# Which stopping term can I drop for B, P and Sb in silicon?

**Question**

I'm setting up a range estimate for boron, phosphorus and antimony implants at 100 keV. I have nuclear and electronic stopping curves for all three. How do I decide from them whether one term can be neglected, and at what energy the decision flips?

**Reply**

Use the vertical distance between the two losses, then ask how it changes as the ion slows. On a logarithmic axis it is their ratio, so you can compare ions by comparing lengths. The curves below combine the Ziegler–Biersack–Littmark universal repulsion for nuclear loss with the Lindhard–Scharff estimate for electronic loss, in a random silicon target. Channelled ions need a separate treatment.

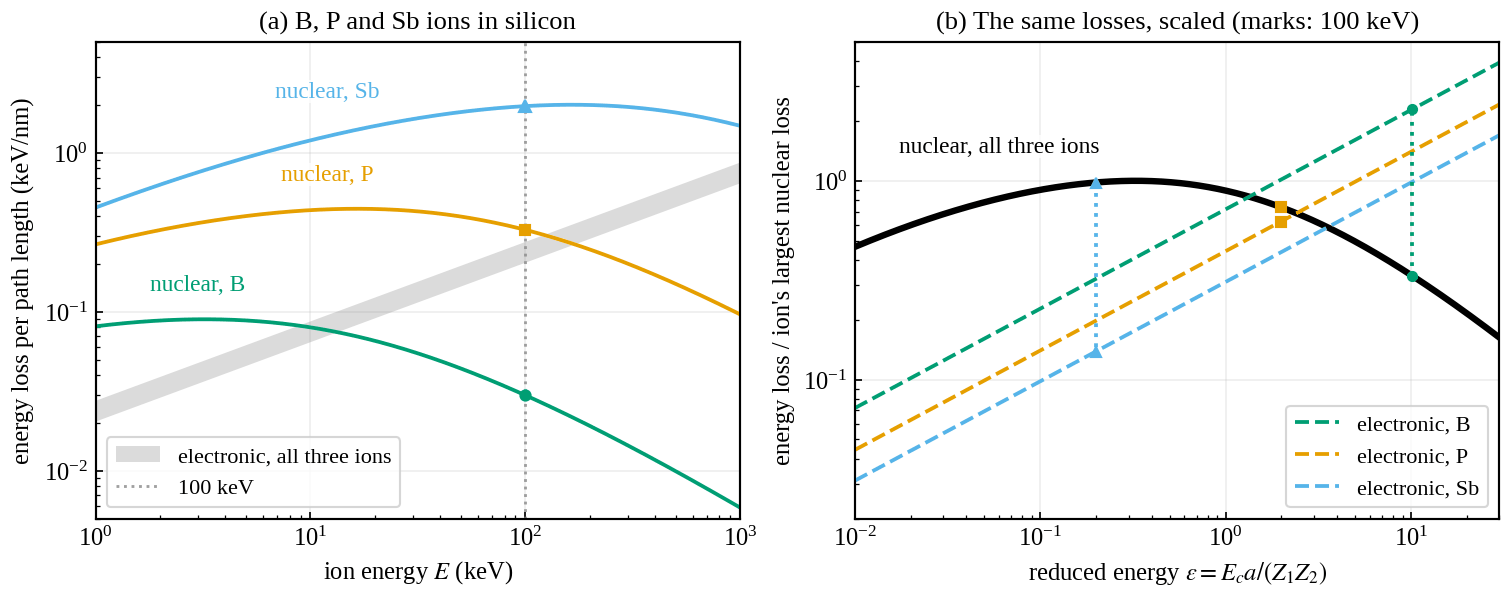

**At 100 keV.** Start with the dotted connectors in panel (b). Boron's runs from about 0.33 on the black curve up to 2.3 on its dashed line, so electronic loss wins by a factor of 7. Now compare the length of antimony's connector, and note which end lies on the black curve. That gives you the antimony ratio without another division. For phosphorus the two squares nearly touch: keep both terms.

What does dropping the minor term cost in range? In a continuous-slowing-down estimate, antimony's path is 61 nm with both losses and 67 nm with nuclear loss alone. That 10% error is acceptable for a rough estimate, too large for a profile. Boron's path is about 550 nm with both losses and 970 nm with electronic loss alone: 75% too long. The connectors are equally long, but as the ions slow, the minor term's share shrinks for antimony and grows for boron.

**Where the balance flips.** Find where an ion's dashed line crosses the black curve, then convert to keV using its own 100 keV mark. This works because the reduced energy $\epsilon=E_c a/(Z_1Z_2)$ is proportional to the ion energy $E$ for a given ion and target. Here $E_c$ is the centre-of-mass energy, $a$ the screening length and $Z_1, Z_2$ the nuclear charges, in atomic units.

- Boron: $100\ \text{keV}\times 1.3/10 \approx 13$ keV. In panel (a), this is where the teal curve leaves the grey band through its lower edge, which is boron's electronic loss.
- Antimony: $100\ \text{keV}\times 3.5/0.20 \approx 1.8$ MeV, beyond the right-hand end of panel (a).
- Phosphorus: do this one from the orange crossing. Its small offset from the squares tells you how little energy separates your implant from equal losses.

The crossings differ by less than a factor of 3 in $\epsilon$, but by more than 100 in keV. Most of that spread comes from the energy scale of the nuclear collisions. The electronic losses hardly distinguish the ions: the whole grey band is only about a factor of 1.35 high.

**How far from the flip is a term locally "negligible"?** This depends strongly on the direction in which you move.

*Upwards, nuclear loss fades quickly.* For boron at 10 keV the two losses are comparable. At 1 MeV, panel (a) gives about 0.006 keV/nm nuclear against 0.65 electronic, or 1%. Boron's nuclear term falls below 10% of the electronic one above roughly 140 keV.

*Downwards, electronic loss lingers.* For antimony it is about 14% of nuclear loss at 100 keV. At 1 keV, take the upper edge of the band, 0.028, against 0.45 on the light blue curve: still 6%. The reason is visible at the left of panel (b), where the black curve also falls towards low energy, nearly as steeply as the dashed lines. Boron at 1 keV is still at about 25%, so there is no energy in panel (a) at which its electronic term passes a 10% test.

For your range input file, then:

| Ion at 100 keV | Main loss at that energy | Other term |
|---|---|---|
| B | electronic | keep |
| P | neither dominates | keep both |
| Sb | nuclear | optional for a rough range |

Starting higher doesn't quickly rescue an electronic-only boron range, because the ion still slows through all the lower energies. At 200 keV it passes the 10% test at the surface, yet without nuclear loss its path comes out about 50% too long. Keep boron's nuclear collisions for range as well as for lateral spread and damage.